**Prediction: reduce the compression of this germanium crystal from 0.80 % to 0.76 %, keep the ripple wavelength at 335 nm, and the saddle becomes a bowl.**

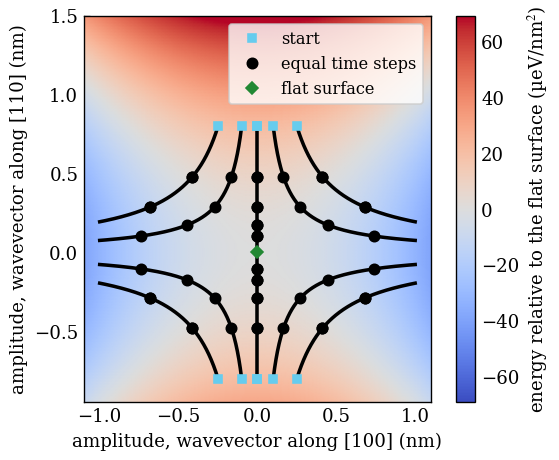

Follow the outermost path at upper right from its blue square to the first black dot, then to the second. At each step, compare the factor by which the [100] amplitude grows with the factor by which the [110] amplitude shrinks. They nearly cancel, so the two ripples have almost equal and opposite rates.

That balance fixes how close the surface is to stability. Let $g$ be the elastic energy a ripple releases divided by the surface energy it costs. At fixed wavelength, its growth rate is proportional to $g-1$. Linear elasticity for a deep Ge(001) crystal makes the release 1.126 times larger for [100] than for [110], and the surface cost is taken as equal in both directions. Equal and opposite rates then require

$$g_{100}-1 = 1-g_{110},\qquad g_{100}=1.126\,g_{110},$$

so $g_{100}\approx1.059$ and $g_{110}\approx0.941$. The instability rests on a surplus of only 6 %.

Elastic release scales with strain squared, while the surface cost does not change. The new strain multiplies both ratios by $(0.76/0.80)^2=0.9025$, giving 0.956 and 0.849. Both are now below one, so every small ripple in this plane costs energy.

The redrawn map should therefore have:

- **No blue.** The side lobes turn red, and the green diamond marks the lowest point.
- **Every path ending at the diamond.** In the present map only the paths on the central vertical line do so.
- **A curved approach.** The deficits are 0.151 for [110] and 0.044 for [100], so the vertical amplitude decays about 3.4 times faster. Paths from the off-centre squares first run steeply towards the horizontal axis, then creep inwards along it.

The changeover comes at $0.80\,\%/\sqrt{1.059}\approx0.78\,\%$ strain. There the horizontal axis becomes a flat valley floor, and a pure [100] ripple neither grows nor decays. At 0.76 %, ripples shorter than 335 nm decay too, but [100] ripples longer than about 350 nm still grow: with increasing wavelength, surface cost falls faster than elastic release.